\section{Silicon consumed and oxide formed by a dopant glass}

A dopant glass on silicon releases its dopant by a redox reaction: silicon takes the oxygen of the dopant oxide, and the dopant is set free. The released dose $Q$ is the number of dopant atoms set free per unit area. The problems below convert $Q$ into a thickness of silicon consumed and a thickness of oxide formed. The following premises hold throughout.
\begin{itemize}
\item The dopant oxide $\mathrm{D}_a\mathrm{O}_b$ is reduced completely to the element D.
\item Silicon is oxidised to $\mathrm{SiO_2}$ and to no other compound.
\item No oxygen enters from or escapes to the ambient.
\item The interface is planar, and the lateral dimensions are fixed.
\end{itemize}

\subsection*{Problem 1: Silicon atoms per dopant atom}

Balance the reaction of $\mathrm{D}_a\mathrm{O}_b$ with silicon. Find the number $r$ of silicon atoms consumed per dopant atom released, and evaluate it for $\mathrm{P_2O_5}$ and $\mathrm{B_2O_3}$.

\paragraph{Solution.} Write the reaction with unknown coefficients,
\begin{equation}
p\,\mathrm{D}_a\mathrm{O}_b + q\,\mathrm{Si} \rightarrow s\,\mathrm{SiO_2} + u\,\mathrm{D}.
\end{equation}
Conservation of D, O and Si gives three conditions,
\begin{equation}
a p = u, \qquad b p = 2s, \qquad q = s .
\end{equation}
They fix the coefficients up to a common factor. Division of $q = bp/2$ by $u = ap$ yields
\begin{equation}
r \equiv \frac{q}{u} = \frac{s}{u} = \frac{b}{2a}.
\label{eq:r}
\end{equation}
The same $r$ therefore counts the silicon atoms consumed and the $\mathrm{SiO_2}$ formula units formed.

Oxidation numbers give the same ratio. With oxygen at $-2$, the dopant starts at $+2b/a$ and ends at zero, so each dopant atom takes up $2b/a$ electrons. Each silicon atom gives up four. Hence $r = (2b/a)/4 = b/(2a)$.

For the two oxides, the smallest whole-number coefficients are
\begin{align}
2\,\mathrm{P_2O_5} + 5\,\mathrm{Si} &\rightarrow 5\,\mathrm{SiO_2} + 4\,\mathrm{P}, & r_{\mathrm P} &= \tfrac{5}{4},\\
2\,\mathrm{B_2O_3} + 3\,\mathrm{Si} &\rightarrow 3\,\mathrm{SiO_2} + 4\,\mathrm{B}, & r_{\mathrm B} &= \tfrac{3}{4}.
\end{align}

\subsection*{Problem 2: From released dose to thicknesses}

Let $J(t)$ be the number of dopant atoms released per unit area and time. Let $N_{\mathrm{Si}}$ be the number of atoms per unit volume of undoped silicon, and $N_{\mathrm{ox}}$ the number of $\mathrm{SiO_2}$ formula units per unit volume of oxide. Find the thicknesses $x_{\mathrm{Si}}$ and $x_{\mathrm{ox}}$ that correspond to the silicon consumed and the oxide formed.

\paragraph{Solution.} Silicon atoms are consumed at the rate $rJ$ per unit area, and $\mathrm{SiO_2}$ units form at the same rate. Up to time $t$, both numbers per unit area equal
\begin{equation}
\int_0^t r J(t')\,dt' = r\int_0^t J(t')\,dt' = rQ .
\end{equation}
The factor $r$ is constant, so the time course of the release drops out and the dose remains. A number per unit area divided by a number per unit volume is a thickness:
\begin{equation}
x_{\mathrm{Si}} = \frac{rQ}{N_{\mathrm{Si}}}, \qquad
x_{\mathrm{ox}} = \frac{rQ}{N_{\mathrm{ox}}}.
\label{eq:x}
\end{equation}
Here $x_{\mathrm{Si}}$ is the thickness that the consumed atoms filled in undoped silicon. Likewise, $x_{\mathrm{ox}}$ is the thickness of the new $\mathrm{SiO_2}$ when it is counted as a separate layer of density $N_{\mathrm{ox}}$. Their ratio,
\begin{equation}
\frac{x_{\mathrm{ox}}}{x_{\mathrm{Si}}} = \frac{N_{\mathrm{Si}}}{N_{\mathrm{ox}}},
\end{equation}
contains neither the dose nor the dopant.

\subsection*{Problem 3: Does the crystal become thinner by $x_{\mathrm{Si}}$?}

Suppose that all released dopant atoms enter the crystal and occupy lattice sites. The site density stays $N_{\mathrm{Si}}$, every site is filled, and no silicon atoms remain between sites. Sites are added or removed at the interface with the glass. Find the change of the crystal thickness from its initial value $L_0$ to its final value $L_1$.

\paragraph{Solution.} Let $C(x)$ be the dopant concentration at depth $x$ below the final interface. All released atoms are in the crystal, so
\begin{equation}
Q = \int_0^{L_1} C(x)\,dx .
\end{equation}
The silicon atoms occupy the remaining sites. Their number per unit area is the initial number less the number consumed:
\begin{equation}
\int_0^{L_1}\bigl[N_{\mathrm{Si}} - C(x)\bigr]dx
= N_{\mathrm{Si}}L_1 - Q = N_{\mathrm{Si}}L_0 - rQ .
\end{equation}
Solving for the change of thickness gives
\begin{equation}
\Delta L \equiv L_1 - L_0 = \frac{(1-r)Q}{N_{\mathrm{Si}}}.
\label{eq:dL}
\end{equation}
The shape of the profile drops out. With boron, three silicon atoms leave for every four dopant atoms that enter, and the crystal becomes thicker by $Q/(4N_{\mathrm{Si}})$. With phosphorus, five leave for every four that enter, and it becomes thinner by the same amount. The consumed thickness $x_{\mathrm{Si}}$ is thus a count of silicon atoms, and under the present premises it differs from the recession of the interface, which is $-\Delta L$.

\subsection*{Problem 4: What the release does to the glass}

The glass initially holds $n_{\mathrm D}$ formula units of $\mathrm{D}_a\mathrm{O}_b$ and $n_{\mathrm S}$ of $\mathrm{SiO_2}$ per unit area. All new $\mathrm{SiO_2}$ mixes into it. Find the mole fraction $y$ of dopant oxide after the release of $Q$, and the largest dose the glass can supply.

\paragraph{Solution.} Each formula unit of dopant oxide releases $a$ dopant atoms, so $Q/a$ units have been spent. At the same time $rQ$ units of $\mathrm{SiO_2}$ have been added. Therefore
\begin{equation}
y(Q) = \frac{n_{\mathrm D} - Q/a}{n_{\mathrm D} + n_{\mathrm S} + (r - 1/a)\,Q},
\qquad 0 \le Q \le a\,n_{\mathrm D}.
\label{eq:y}
\end{equation}
The upper limit $Q_{\max} = a\,n_{\mathrm D}$ is reached when the dopant oxide is used up.

The oxygen count checks the bookkeeping. After the release the glass holds
\begin{equation}
b\left(n_{\mathrm D} - \frac{Q}{a}\right) + 2\left(n_{\mathrm S} + \frac{b}{2a}Q\right)
= b\,n_{\mathrm D} + 2n_{\mathrm S}
\end{equation}
oxygen atoms per unit area, which is the initial number. For $\mathrm{B_2O_3}$, with $a=2$ and $r=3/4$, equation~\eqref{eq:y} becomes
\begin{equation}
y(Q) = \frac{n_{\mathrm D} - Q/2}{n_{\mathrm D} + n_{\mathrm S} + Q/4}.
\label{eq:yB}
\end{equation}

\subsection*{Problem 5: A boron etch-stop layer}

A boron etch-stop layer is to receive a dose of 10¹⁷ cm$^{-2}$ from a borosilicate glass. All released boron enters the silicon under the premises of Problem 3. The model uses an assumed silicon atom density of 5 × 10²² cm$^{-3}$ and an assumed oxide density of 2.2 × 10²² formula units per cm$^{3}$. The doped layer has an assumed depth $L_{\mathrm B}$ of 5000 nm below the final interface. The glass initially holds an assumed 10¹⁷ cm$^{-2}$ formula units of $\mathrm{B_2O_3}$ and an assumed 10¹⁷ cm$^{-2}$ of $\mathrm{SiO_2}$. Find the silicon consumed, the oxide formed, the position of the layer and the final composition of the glass.

\paragraph{Solution.} \emph{Consumption and oxide.} The silicon atoms consumed and the $\mathrm{SiO_2}$ units formed each number $\tfrac34 Q$, or 7.50 × 10¹⁶ cm$^{-2}$. Equation~\eqref{eq:x} with $r_{\mathrm B} = 3/4$ gives
\begin{equation}
x_{\mathrm{Si}} = \frac{3Q}{4N_{\mathrm{Si}}}, \qquad
x_{\mathrm{ox}} = \frac{3Q}{4N_{\mathrm{ox}}}.
\end{equation}
The silicon consumed corresponds to 15 nm, and the oxide formed to 34.1 nm. The same released dose of phosphorus would require $5/3$ of these thicknesses, namely 25 nm of silicon and 56.8 nm of oxide.

\emph{Comparison with the layer.} The mean boron concentration is $\bar C = Q/L_{\mathrm B}$, here 2.00 × 10²⁰ cm$^{-3}$. Division of $x_{\mathrm{Si}}$ by $L_{\mathrm B}$ gives
\begin{equation}
\frac{x_{\mathrm{Si}}}{L_{\mathrm B}} = \frac{3}{4}\,\frac{\bar C}{N_{\mathrm{Si}}},
\end{equation}
which is 0.300 percent of the layer depth.

\emph{Position.} Equation~\eqref{eq:dL} gives $\Delta L = Q/(4N_{\mathrm{Si}})$, or 5 nm. The interface has moved outward by this distance relative to the deep crystal. The inner edge of the layer therefore lies at $L_{\mathrm B} - \Delta L$, which is 4995 nm below the initial interface.

\emph{Glass.} The release spends $Q/2$ formula units of $\mathrm{B_2O_3}$ per unit area, or 5.00 × 10¹⁶ cm$^{-2}$. This is less than the initial supply, so the glass can deliver the dose. By equation~\eqref{eq:yB}, the mole fraction of $\mathrm{B_2O_3}$ falls from 0.500 to 0.222.

The plot below shows this mole fraction against the released dose, for a glass that initially holds 10¹⁷ cm$^{-2}$ formula units of $\mathrm{B_2O_3}$ and 10¹⁷ cm$^{-2}$ of $\mathrm{SiO_2}$. The second curve leaves the new $\mathrm{SiO_2}$ out of the count and would give 0.333 at the etch-stop dose, so the dilution by new oxide accounts for a good part of the fall. Both curves approach zero as the dose nears $Q_{\max} = 2n_{\mathrm D}$, where the $\mathrm{B_2O_3}$ is used up.

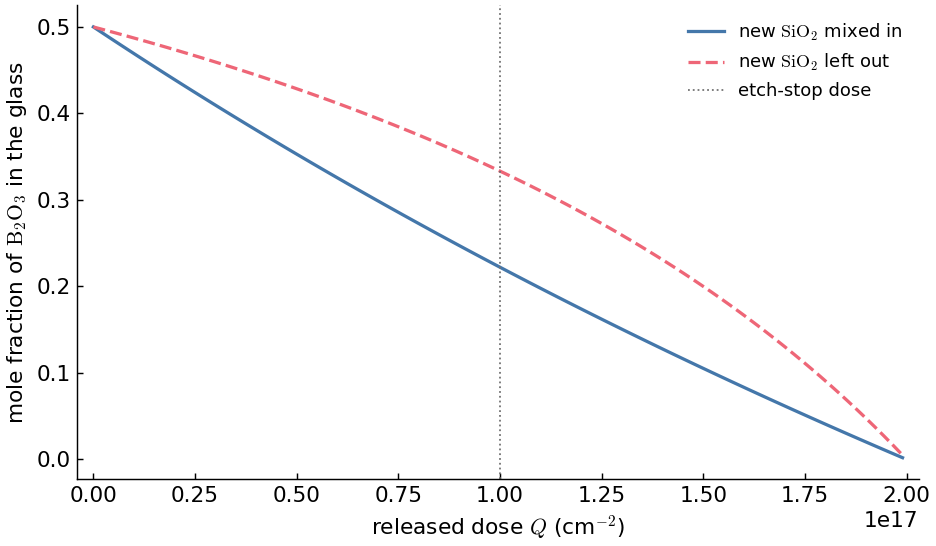

\emph{Check by oxygen.} The spent $\mathrm{B_2O_3}$ gives up $3Q/2$ oxygen atoms per unit area. The new oxide holds $2N_{\mathrm{ox}}x_{\mathrm{ox}} = 2\cdot\tfrac34 Q = 3Q/2$, the same number.